# Case I and case II coherence factors

## 1. Model, conventions, result

Set $\hbar=1$, so frequencies are energies. Write $\beta=1/k_BT$ and $f(E)=1/(e^{\beta E}+1)$.

**States.** A label $a=(n,\mathbf k,\sigma)$ gives band, wave vector and spin. Its Kramers partner is $\bar a=(n,-\mathbf k,-\sigma)$. Phases are chosen so that the antiunitary time reversal $\Theta$ acts as $\Theta|a\rangle=s_a|\bar a\rangle$, with $s_a=+1$ for spin up and $-1$ for spin down. Hence $s_{\bar a}=-s_a$. The band energy $\xi_a=\xi_{\bar a}$ is an electron energy measured from the chemical potential, in hole pockets as in electron pockets.

**Hamiltonian.** Kramers partners are paired by a fixed, real, nonzero mean field $\Delta_a=\Delta_{\bar a}$ of either sign:

$$H_0=\sum_a\xi_a c_a^\dagger c_a-\frac12\sum_a\Delta_a s_a\left(c_a^\dagger c_{\bar a}^\dagger+c_{\bar a}c_a\right).\tag{1}$$

Multiplying $|a\rangle$ by a phase multiplies $|\bar a\rangle$ by the opposite phase and leaves $c_a^\dagger c_{\bar a}^\dagger$ unchanged. The relative sign of two gaps is therefore independent of the phases of the Bloch states. The anticommutation rules give

$$[\psi_a,H_0]=h_a\psi_a,\qquad \psi_a=\begin{pmatrix}c_a\\ s_ac_{\bar a}^\dagger\end{pmatrix},\qquad h_a=\begin{pmatrix}\xi_a&-\Delta_a\\-\Delta_a&-\xi_a\end{pmatrix}.\tag{2}$$

Define $E=\sqrt{\xi^2+\Delta^2}$, $\cos\theta=\xi/E$ and $\sin\theta=\Delta/E$ with $-\pi<\theta<\pi$. Put $u=\cos(\theta/2)$ and $v=\sin(\theta/2)$. Then $u>0$, and $v$ has the sign of $\Delta$.

**Perturbation.** A weak field $F(t)$ adds $-F(t)B$ to $H_0$, where

$$B=\sum_{ab}B_{ab}\,c_a^\dagger c_b,\qquad B_{ba}=B_{ab}^*,\qquad \Theta B\Theta^{-1}=\eta B.$$

Case I is $\eta=+1$, for example a real scalar potential. Case II is $\eta=-1$, for example a component of the spin density, which $\Theta$ reverses. Antiunitarity gives $\langle\Theta b|\Theta B|a\rangle=B_{ba}^*=B_{ab}$. The left side also equals $\eta s_as_bB_{\bar b\bar a}$, so

$$B_{\bar b\bar a}=\eta\,s_as_b\,B_{ab}.\tag{3}$$

The susceptibility is defined by $\delta\langle B\rangle=\chi(\omega)F$ for $F\propto e^{-i\omega t}$. Its imaginary part is $\chi''$.

**Result.** Let unprimed quantities belong to $a$ and primed ones to $b$. Quasiparticle scattering carries the factor $S$, pair creation the factor $C$:

$$\begin{aligned}S&=(uu'-\eta vv')^2=\frac12\left(1+\frac{\xi\xi'-\eta\Delta\Delta'}{EE'}\right),\\ C&=(uv'+\eta vu')^2=\frac12\left(1-\frac{\xi\xi'-\eta\Delta\Delta'}{EE'}\right).\end{aligned}\tag{4}$$

For $\omega>0$, with $f_a=f(E_a)$, they enter the absorption as

$$\chi''=\pi\sum_{ab}|B_{ab}|^2\Big[S\,(f_b-f_a)\,\delta(\omega-E_a+E_b)+\tfrac12C\,(1-f_a-f_b)\,\delta(\omega-E_a-E_b)\Big].\tag{5}$$

Averaged over the signs of $\xi$ and $\xi'$ at fixed $E$ and $E'$, they become

$$\bar S=\frac12\left(1-\eta\frac{\Delta\Delta'}{EE'}\right),\qquad \bar C=\frac12\left(1+\eta\frac{\Delta\Delta'}{EE'}\right).\tag{6}$$

For a single gap, $\Delta\Delta'=\Delta^2$.

**Averaging premise.** The use of (6) in (5) rests on one further premise. Each band has a constant gap and a constant density of states per spin ($N$, $N'$), with $\xi$ running over the whole real axis. The weight $g=\sum_{\sigma\sigma'}|B_{ab}|^2$, averaged over the two constant-energy surfaces, is independent of $\xi$ and $\xi'$.

## 2. Derivation A: canonical transformation and golden rule

The method is to rewrite $B$ in quasiparticle operators and read off the transition amplitudes.

### A1. Quasiparticles

The half-angle formulas give

$$u^2=\frac12\left(1+\frac\xi E\right),\qquad v^2=\frac12\left(1-\frac\xi E\right),\qquad 2uv=\frac\Delta E.\tag{7}$$

It follows that $\xi u+\Delta v=Eu$ and $\Delta u-\xi v=Ev$. So $(u,-v)$ and $(v,u)$ are orthonormal eigenvectors of $h$, with eigenvalues $+E$ and $-E$. Define

$$\gamma_a=u_ac_a-s_av_ac_{\bar a}^\dagger,\qquad\text{with inverse}\qquad c_a=u_a\gamma_a+s_av_a\gamma_{\bar a}^\dagger.\tag{8}$$

The $\gamma_a$ are fermion operators, since $\{\gamma_a,\gamma_a^\dagger\}=u_a^2+v_a^2=1$ and $\{\gamma_a,\gamma_{\bar a}\}=-u_av_a(s_a+s_{\bar a})=0$. By (2), $[\gamma_a,H_0]=E_a\gamma_a$. Hence $H_0=\sum_aE_a\gamma_a^\dagger\gamma_a$ plus a constant. In equilibrium the modes are occupied independently, each with probability $f_a$.

### A2. Substitution

Inserting (8) in one term of $B$ gives four products:

$$c_a^\dagger c_b=uu'\,\gamma_a^\dagger\gamma_b+s_as_b\,vv'\,\gamma_{\bar a}\gamma_{\bar b}^\dagger+s_b\,uv'\,\gamma_a^\dagger\gamma_{\bar b}^\dagger+s_a\,vu'\,\gamma_{\bar a}\gamma_b .$$

The term $c_{\bar b}^\dagger c_{\bar a}$ produces the same four operator products, in another order. The amplitudes $B_{ab}$ and $B_{\bar b\bar a}$ thus connect the same initial and final states and must be added before squaring. The relabelling $(a,b)\to(\bar b,\bar a)$ collects them. It exchanges primed and unprimed factors, because $u$ and $v$ are equal for Kramers partners.

### A3. Scattering terms

In the second product use $\gamma_{\bar a}\gamma_{\bar b}^\dagger=\delta_{ab}-\gamma_{\bar b}^\dagger\gamma_{\bar a}$. The Kronecker delta gives the constant $\sum_aB_{aa}v_a^2$. Relabel the remainder and apply (3):

$$-\sum_{ab}B_{\bar b\bar a}\,s_as_b\,vv'\,\gamma_a^\dagger\gamma_b=-\eta\sum_{ab}B_{ab}\,vv'\,\gamma_a^\dagger\gamma_b .$$

Together with the first product, the coefficient of $\gamma_a^\dagger\gamma_b$ is $B_{ab}(uu'-\eta vv')$.

### A4. Pair terms

Call the sum of the third products $X=\sum_{ab}B_{ab}s_b\,uv'\,\gamma_a^\dagger\gamma_{\bar b}^\dagger$. The same relabelling gives

$$X=\sum_{ab}B_{\bar b\bar a}\,s_{\bar a}\,vu'\,\gamma_{\bar b}^\dagger\gamma_a^\dagger=\eta\sum_{ab}B_{ab}\,s_b\,vu'\,\gamma_a^\dagger\gamma_{\bar b}^\dagger .$$

Two minus signs have cancelled here, one from $s_{\bar a}=-s_a$ and one from exchanging the creation operators. Take half the sum of the two forms of $X$. The fourth products sum to $X^\dagger$, as $B$ is Hermitian. Therefore

$$\begin{aligned}B={}&\sum_aB_{aa}v_a^2+\sum_{ab}B_{ab}(uu'-\eta vv')\,\gamma_a^\dagger\gamma_b\\&+\frac12\sum_{ab}\Big[B_{ab}\,s_b\,(uv'+\eta vu')\,\gamma_a^\dagger\gamma_{\bar b}^\dagger+\text{h.c.}\Big].\end{aligned}\tag{9}$$

The pair $\gamma_a^\dagger\gamma_{\bar b}^\dagger$ occurs twice in the last sum, at $(a,b)$ and at $(\bar b,\bar a)$, with equal contributions. Its full amplitude is $B_{ab}s_b(uv'+\eta vu')$.

The choice $b=\bar a$ would put two quasiparticles in one state, and its amplitude vanishes. In case I, (3) gives $B_{a\bar a}=0$. In case II, the bracket is $uv-vu=0$.

### A5. Squares

From (7),

$$u^2u'^2+v^2v'^2=\frac12\left(1+\frac{\xi\xi'}{EE'}\right),\qquad u^2v'^2+v^2u'^2=\frac12\left(1-\frac{\xi\xi'}{EE'}\right),$$

and $2uvu'v'=\Delta\Delta'/2EE'$. The square of the scattering bracket is the first sum minus $\eta$ times this cross term. The square of the pair bracket is the second sum plus $\eta$ times the cross term. This proves (4), and shows that $S+C=1$.

### A6. Rates

For $F=F_0\cos\omega t$ the mean absorbed power is $\frac12\omega F_0^2\chi''$. Take eigenstates $i,j$ of $H_0$ with energies $\mathcal E_i$ and probabilities $w_i$. The golden rule, with absorption and stimulated emission, gives

$$\chi''=\pi\sum_{ij}(w_i-w_j)\,|\langle j|B|i\rangle|^2\,\delta(\omega-\mathcal E_j+\mathcal E_i).$$

By (9), two processes contribute at $\omega>0$.

- Scattering $b\to a$ costs $E_a-E_b$. The net occupation factor is $f_b(1-f_a)-f_a(1-f_b)=f_b-f_a$.
- Creation of the pair $(a,\bar b)$ costs $E_a+E_b$. The net factor is $(1-f_a)(1-f_b)-f_af_b=1-f_a-f_b$. The free sum over $a,b$ counts each pair twice, so it takes a factor $\frac12$.

Adding the two gives (5).

### A7. Signs of the band energies

Each $E>|\Delta|$ belongs to two band energies, $\xi=\pm\sqrt{E^2-\Delta^2}$. Both have the Jacobian $|d\xi/dE|=\rho(E)$, where

$$\rho(E)=\frac{|E|}{\sqrt{E^2-\Delta^2}}\quad\text{for }|E|>|\Delta|,\qquad \rho(E)=0\quad\text{otherwise}.$$

Under the averaging premise the four sign combinations of $(\xi,\xi')$ have equal weight in (5). The term $\xi\xi'$ is odd in each variable and cancels. The four-term sums are $4\bar S$ and $4\bar C$, which proves (6).

Let $B$ connect two different bands, with functions $\rho$ and $\rho'$. Either band can hold $a$, and the two orders add up to

$$\begin{aligned}\frac{\chi''}{2\pi gNN'}={}&\int_0^\infty\!dE\,\big[\rho(E)\rho'(E+\omega)+\rho(E+\omega)\rho'(E)\big]\,2\bar S\,\big[f(E)-f(E+\omega)\big]\\&+\int_0^\omega\!dE\,\rho(E)\rho'(\omega-E)\,2\bar C\,\big[1-f(E)-f(\omega-E)\big].\end{aligned}\tag{10}$$

In each integral the factor is taken at the two energies that appear in $\rho$ and $\rho'$. For transitions within one band there is a single order, and $\chi''$ is half of this.

## 3. Derivation B: Green functions and Wick's theorem

The method is to compute the correlation function of $B$ from electron propagators and read off the residues of its poles. It starts from (1) to (3) and uses neither $u$, $v$ nor $\gamma$.

### B1. Propagators

In imaginary time, $\psi(\tau)=e^{\tau H_0}\psi e^{-\tau H_0}$. Define the matrix $G_a(\tau)=-\langle T_\tau\psi_a(\tau)\psi_a^\dagger(0)\rangle$. By (2) it obeys

$$(-\partial_\tau-h_a)\,G_a(\tau)=\delta(\tau),$$

and in thermal equilibrium $G_a(\tau-\beta)=-G_a(\tau)$ for $0<\tau<\beta$. Since $h^2$ is $E^2$ times the unit matrix, the matrices

$$\Pi^\lambda=\frac12\left(1+\lambda\frac hE\right)=\frac12\begin{pmatrix}1+\lambda\xi/E&-\lambda\Delta/E\\-\lambda\Delta/E&1-\lambda\xi/E\end{pmatrix},\qquad\lambda=\pm1,\tag{11}$$

are orthogonal projectors with $h\Pi^\lambda=\lambda E\,\Pi^\lambda$ and $\Pi^++\Pi^-=1$. The equation of motion separates into two scalar equations. For $0<\tau<\beta$ the solution is

$$G(\tau)=-\sum_\lambda\Pi^\lambda\,[1-f(\lambda E)]\,e^{-\lambda E\tau},\qquad G(-\tau)=\sum_\lambda\Pi^\lambda f(\lambda E)\,e^{\lambda E\tau}.\tag{12}$$

It jumps by $-1$ at $\tau=0$, as required. It is antiperiodic because $f(x)e^{\beta x}=1-f(x)$.

### B2. Contractions

With $\delta B=B-\langle B\rangle$, the Kubo formula reads

$$\chi(i\nu)=\int_0^\beta d\tau\,e^{i\nu\tau}\chi(\tau),\qquad\chi(\tau)=\langle\delta B(\tau)\,\delta B(0)\rangle.$$

Here $\nu$ is a positive bosonic Matsubara frequency, an integer multiple of $2\pi/\beta$. The retarded function follows from $i\nu\to\omega+i0$.

$H_0$ is quadratic, so Wick's theorem applies. Subtracting $\langle B\rangle$ removes the equal-time contractions. Two others remain:

$$\chi(\tau)=\sum_{abpq}B_{ba}B_{pq}\Big[\langle c_b^\dagger(\tau)c_q\rangle\langle c_a(\tau)c_p^\dagger\rangle-\langle c_b^\dagger(\tau)c_p^\dagger\rangle\langle c_a(\tau)c_q\rangle\Big].$$

$H_0$ conserves $c_a^\dagger c_a-c_{\bar a}^\dagger c_{\bar a}$ for each Kramers pair, which fixes $p$ and $q$.

- The normal contraction needs $p=a$, $q=b$. Its weight is $B_{ba}B_{ab}=|B_{ab}|^2$.
- The anomalous contraction needs $p=\bar b$, $q=\bar a$. By (3), its weight is $B_{ba}B_{\bar b\bar a}=\eta s_as_b|B_{ab}|^2$.

The four averages are entries of $G$:

$$\begin{aligned}\langle c_a(\tau)c_a^\dagger\rangle&=-G_a^{11}(\tau),&\langle c_b^\dagger(\tau)c_b\rangle&=G_b^{11}(-\tau),\\ s_a\langle c_a(\tau)c_{\bar a}\rangle&=-G_a^{12}(\tau),&s_b\langle c_b^\dagger(\tau)c_{\bar b}^\dagger\rangle&=G_b^{21}(-\tau).\end{aligned}$$

The spin signs are absorbed, leaving

$$\chi(\tau)=-\sum_{ab}|B_{ab}|^2\Big[G_a^{11}(\tau)G_b^{11}(-\tau)-\eta\,G_a^{12}(\tau)G_b^{21}(-\tau)\Big].\tag{13}$$

### B3. Time integral

Insert (12). With $x=\lambda E_a$, $y=\lambda'E_b$ and $e^{i\nu\beta}=1$, each term contains

$$[1-f(x)]\,f(y)\int_0^\beta d\tau\,e^{(i\nu+y-x)\tau}=\frac{f(x)[1-f(y)]-[1-f(x)]f(y)}{i\nu+y-x}=\frac{f(y)-f(x)}{x-y-i\nu}.$$

Writing $z$ for $i\nu$,

$$\chi(z)=\sum_{ab}|B_{ab}|^2\sum_{\lambda\lambda'}W^{\lambda\lambda'}\,\frac{f(\lambda'E_b)-f(\lambda E_a)}{\lambda E_a-\lambda'E_b-z}.\tag{14}$$

The weights are products of entries of the projectors (11):

$$W^{\lambda\lambda'}=\frac14\left[1+\frac{\lambda\xi}{E}+\frac{\lambda'\xi'}{E'}+\lambda\lambda'\,\frac{\xi\xi'-\eta\Delta\Delta'}{EE'}\right].$$

### B4. Residues

Exchange $a\leftrightarrow b$ and replace $(\lambda,\lambda')$ by $(-\lambda',-\lambda)$. The weight $|B_{ab}|^2$ is unchanged by Hermiticity. The fraction in (14) is unchanged because $f(-x)=1-f(x)$. The two terms of $W$ linear in $\xi$ and $\xi'$ change their overall sign, so they cancel in the sum. What remains depends on the product $\lambda\lambda'$:

$$W\to\frac14\left(1\pm\frac{\xi\xi'-\eta\Delta\Delta'}{EE'}\right)\qquad\text{for }\lambda\lambda'=\pm1.$$

These are $S/2$ and $C/2$, in the right-hand forms of (4). The terms $(+,+)$ and $(-,-)$ map into each other under the exchange and add. The terms $(+,-)$ and $(-,+)$ have poles at $z=\pm(E_a+E_b)$. Thus

$$\begin{aligned}\chi(z)=\sum_{ab}|B_{ab}|^2\bigg[&S\,\frac{f_b-f_a}{E_a-E_b-z}\\&+\frac C2\,(1-f_a-f_b)\left(\frac1{E_a+E_b-z}+\frac1{E_a+E_b+z}\right)\bigg].\end{aligned}\tag{15}$$

Poles at energy differences describe scattering and carry $S$. Poles at energy sums describe pair creation and annihilation and carry $C$. Put $z=\omega+i0$ and use $\operatorname{Im}(x-\omega-i0)^{-1}=\pi\delta(x-\omega)$. For $\omega>0$ this gives (5).

### B5. Energy-integrated form

Under the averaging premise each propagator can be integrated over its own band energy. The spectral weight of $G$ at a signed energy $\epsilon$ is $\sum_\lambda\Pi^\lambda\delta(\epsilon-\lambda E)$. The delta function has two roots of opposite $\xi$, each with Jacobian $\rho(\epsilon)=|\epsilon|/\sqrt{\epsilon^2-\Delta^2}$ for $|\epsilon|>|\Delta|$. The diagonal terms $\pm\xi/E$ cancel between the roots:

$$\int d\xi\sum_\lambda\Pi^\lambda\,\delta(\epsilon-\lambda E)=\rho(\epsilon)\begin{pmatrix}1&-\Delta/\epsilon\\-\Delta/\epsilon&1\end{pmatrix}.$$

Use this for both propagators in the imaginary part of (14). For two different bands, the two orders of $a$ and $b$ are equal under $\epsilon\to-\epsilon-\omega$. Hence

$$\frac{\chi''}{2\pi gNN'}=\int_{-\infty}^\infty d\epsilon\,\rho(\epsilon)\rho'(\epsilon+\omega)\left[1-\eta\frac{\Delta\Delta'}{\epsilon(\epsilon+\omega)}\right]\big[f(\epsilon)-f(\epsilon+\omega)\big].\tag{16}$$

For $\epsilon>0$ or $\epsilon<-\omega$ the two energies have the same sign, and the first bracket is $2\bar S$. For $-\omega<\epsilon<0$ they have opposite signs, and it is $2\bar C$. This proves (6) again. The three ranges reproduce the three terms of (10).

## 4. What each route assumes

**Both routes.**

- The Hamiltonian is the quadratic form (1), with real gaps and pairing between Kramers partners of one band. No gap equation is used, so the pairing mechanism does not enter.
- The gaps and all other mean fields stay fixed under the perturbation. Accordingly (15) has poles at quasiparticle energy sums and differences and contains no collective mode.
- $B$ is a Hermitian one-body operator with a definite $\eta$. Spin conservation and momentum conservation are not required.
- The response is taken to first order in $F$.

**Route A.**

- It needs an explicit canonical transformation, and with it a sign convention for $u$ and $v$.
- Equation (9) is an operator identity and presupposes no state or temperature. Being linear, it applies separately to the even and odd parts $\frac12(B\pm\Theta B\Theta^{-1})$ of a general perturbation.
- The rates need the golden rule, hence a weak drive and a continuum of final states.
- The occupations must be stationary. Step A6 does not use the form of $f$, so (5) also holds for nonthermal $f_a$.
- The route yields the amplitudes with their signs. The parity $\eta$ enters through the interference of $B_{ab}$ with $B_{\bar b\bar a}$.

**Route B.**

- It needs thermal equilibrium, which supplies the antiperiodic boundary condition, and the continuation from imaginary to real frequency.
- Equation (13) needs Wick factorisation and propagators that do not mix different Kramers pairs. The two-pole form (12) enters afterwards, in B3.
- It needs no eigenvectors, since the projectors are built from $h$ itself.
- The route yields the squared factors and the reactive part of $\chi$ as well. The parity $\eta$ enters as the sign of the anomalous contraction.

**The average.** Equations (4), (5) and (15) hold without the averaging premise. Equations (10) and (16) need it. If the perturbation ties $\xi'$ to $\xi$, the term $\xi\xi'$ can survive, as for the nested pockets of Section 5.

## 5. Electron and hole pockets with opposite gaps

Take one hole pocket with gap $\Delta_h$ and one electron pocket with gap $\Delta_e$, as a model for interpocket scattering in Fe(Se,Te). The pockets, the gap signs and all parameter values are assumed. The results belong to the model, not to the compound.

### Exchange of the two cases

Write $d_h=|\Delta_h|$ and $d_e=|\Delta_e|$. For interpocket transitions, (4) contains the parity and the gap signs in a single combination:

$$\eta\Delta_h\Delta_e=\zeta\,d_hd_e,\qquad\zeta=\eta\,\operatorname{sgn}(\Delta_h\Delta_e).$$

At the gap edges, $\xi=\xi'=0$, the factors are $S=(1-\zeta)/2$ and $C=(1+\zeta)/2$.

| Gap signs | Probe | $\eta$ | $\zeta$ | $S$ at the edges | $C$ at the edges |
|---|---|---|---|---|---|
| same | scalar | +1 | +1 | 0 | 1 |
| same | spin | −1 | −1 | 1 | 0 |
| opposite | scalar | +1 | −1 | 1 | 0 |
| opposite | spin | −1 | +1 | 0 | 1 |

Reversing one gap exchanges cases I and II for transitions between the pockets. Transitions within a pocket have $\Delta\Delta'>0$ and keep their case.

### Momentum-averaged interpocket response

Adopt the averaging premise. With both gaps set to zero, (16) gives $\chi_N''=2\pi gN_hN_e\,\omega$, because $\int d\epsilon\,[f(\epsilon)-f(\epsilon+\omega)]=\omega$. Define $R_\zeta=\chi''/\chi_N''$.

**Pair creation at $T=0$.** The scattering terms vanish, and absorption starts at $\omega_0=d_h+d_e$. With $E'=\omega-E$,

$$R_\zeta=\frac1\omega\int_{d_h}^{\omega-d_e}dE\,\frac{EE'+\zeta d_hd_e}{\sqrt{E^2-d_h^2}\,\sqrt{E'^2-d_e^2}}.$$

Put $E=d_h+(\omega-\omega_0)\sin^2\phi$, so that $E'=d_e+(\omega-\omega_0)\cos^2\phi$. The endpoint singularities cancel against the Jacobian:

$$R_\zeta=\frac2\omega\int_0^{\pi/2}d\phi\,\frac{EE'+\zeta d_hd_e}{\sqrt{(E+d_h)(E'+d_e)}}.\tag{17}$$

As $\omega\to\omega_0$ from above, the denominator tends to $2\sqrt{d_hd_e}$. For $\zeta=+1$ the numerator tends to $2d_hd_e$. For $\zeta=-1$ it is $(\omega-\omega_0)(d_e\sin^2\phi+d_h\cos^2\phi)$ to first order. To leading order, therefore,

$$R_+=\frac{\pi\sqrt{d_hd_e}}{d_h+d_e},\qquad R_-=\frac{\pi\,(\omega-\omega_0)}{4\sqrt{d_hd_e}}.$$

With opposite gaps, the spin absorption jumps at threshold and the scalar absorption rises linearly from zero. Assume $d_h$ = 2 meV and $d_e$ = 3 meV. The initial slope of $R_-$ is then 0.321 per meV, and (17) gives:

| $\omega$ (meV) | $R_+$ (spin, opposite gaps) | $R_-$ (scalar, opposite gaps) |
|---|---|---|
| 5.0, from above | 1.54 | 0 |
| 6 | 1.42 | 0.254 |
| 10 | 1.20 | 0.677 |
| 20 | 1.07 | 0.899 |

The frequency $\omega$ runs through the pair threshold $\omega_0$ in the plot of the absorption ratios (17), at $T=0$ with $d_h$ = 2 meV and $d_e$ = 3 meV. At threshold $R_+$ jumps to 1.54 and then falls toward the normal-state value 1, while $R_-$ rises linearly from zero and approaches 1 from below. The labels refer to opposite gaps; for gaps of equal sign the spin and scalar probes exchange curves.

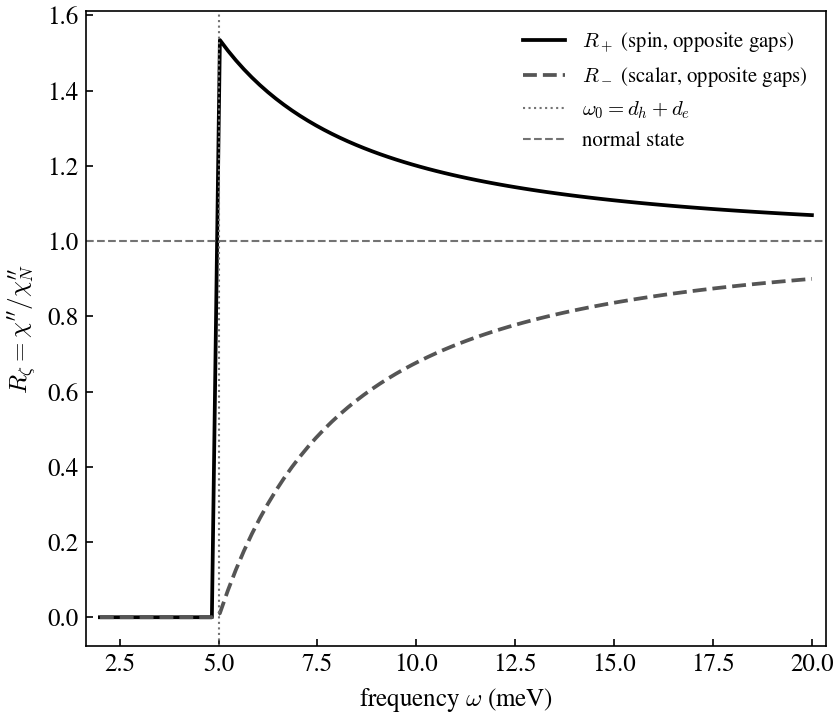

**Scattering at $\omega\to0$.** Take $T>0$ and $d_e>d_h$. In (16), $[f(\epsilon)-f(\epsilon+\omega)]/\omega$ tends to $-df/d\epsilon$, and the two signs of $\epsilon$ contribute equally:

$$R_\zeta^0=2\int_{d_e}^\infty dE\left(-\frac{df}{dE}\right)\frac{E^2-\zeta d_hd_e}{\sqrt{E^2-d_h^2}\,\sqrt{E^2-d_e^2}}.\tag{18}$$

Hold the gaps at their assumed values and take $T$ = 5 K. Then $R_+^0$ = 0.00346 and $R_-^0$ = 0.0135. For a spin probe, opposite gaps thus lower the low-frequency interpocket absorption by a factor 3.89 relative to gaps of equal sign. As $T\to0$ the weight concentrates at $E=d_e$, and this factor tends to $(d_e+d_h)/(d_e-d_h)$ = 5.

For equal magnitudes $d_h=d_e=d$ and $\zeta=+1$, the fraction in (18) equals 1 and $R_+^0=2f(d)$. For $\zeta=-1$ it has a simple pole at $E=d$, and the integral diverges logarithmically.

### Nested pockets

Now let $B$ connect the hole state $\mathbf k$ to the electron state $\mathbf k+\mathbf Q$, with $2\mathbf Q$ a reciprocal-lattice vector and a constant spin-summed weight $g$. Assume perfect nesting, $\xi'=-\xi$, equal magnitudes $d$, and a constant density of states $N$ for $|\xi|<\xi_c$. The signs of $\xi$ and $\xi'$ are now locked together, so (4) replaces (6):

$$C=\frac12\left(1+\frac{\xi^2+\zeta d^2}{E^2}\right)=\begin{cases}1,&\zeta=+1,\\ \xi^2/E^2,&\zeta=-1.\end{cases}$$

At $T=0$ and $0\le\omega<2d$, (15) is real and equals $gN\int d\xi\,4EC/(4E^2-\omega^2)$. Put $\xi=d\sinh t$, $x=\omega/2d$ and $L=\operatorname{arsinh}(\xi_c/d)$. Then

$$\chi_+=gN\int_{-L}^L\frac{\cosh^2t\,dt}{\cosh^2t-x^2}=2gN\left[L+\frac{x}{\sqrt{1-x^2}}\arctan\frac{x\tanh L}{\sqrt{1-x^2}}\right],$$

$$\chi_-=gN\int_{-L}^L\frac{\sinh^2t\,dt}{\cosh^2t-x^2}<2gNL.$$

The closed form follows with $\tanh t$ as the variable. The bound holds because the integrand is below 1 for $x<1$. So $\chi_+$ rises monotonically from $2gNL$ and diverges at $\omega=2d$, while $\chi_-$ stays below $2gNL$.

Relax the premise of fixed mean fields in this one channel, by adding a self-consistent field $U\,\delta\langle B\rangle$ to $F$, with $U>0$. The response becomes $\chi/(1-U\chi)$. Let $\kappa=2gNU$ and require $\kappa L<1$, so that the static denominator is positive for both signs of $\zeta$.

For $\zeta=-1$ there is then no pole below $2d$. For $\zeta=+1$ there is one, and it is undamped because $\chi''=0$ there. For a spin probe in this range of coupling, the model therefore has a collective mode below the pair threshold when the gaps are opposite, and none when they have the same sign.

With the assumed values $d$ = 2.5 meV, $\xi_c$ = 25 meV and $\kappa$ = 0.25, the product $\kappa L$ is 0.750. The mode lies at 3.80 meV, below the threshold of 5 meV.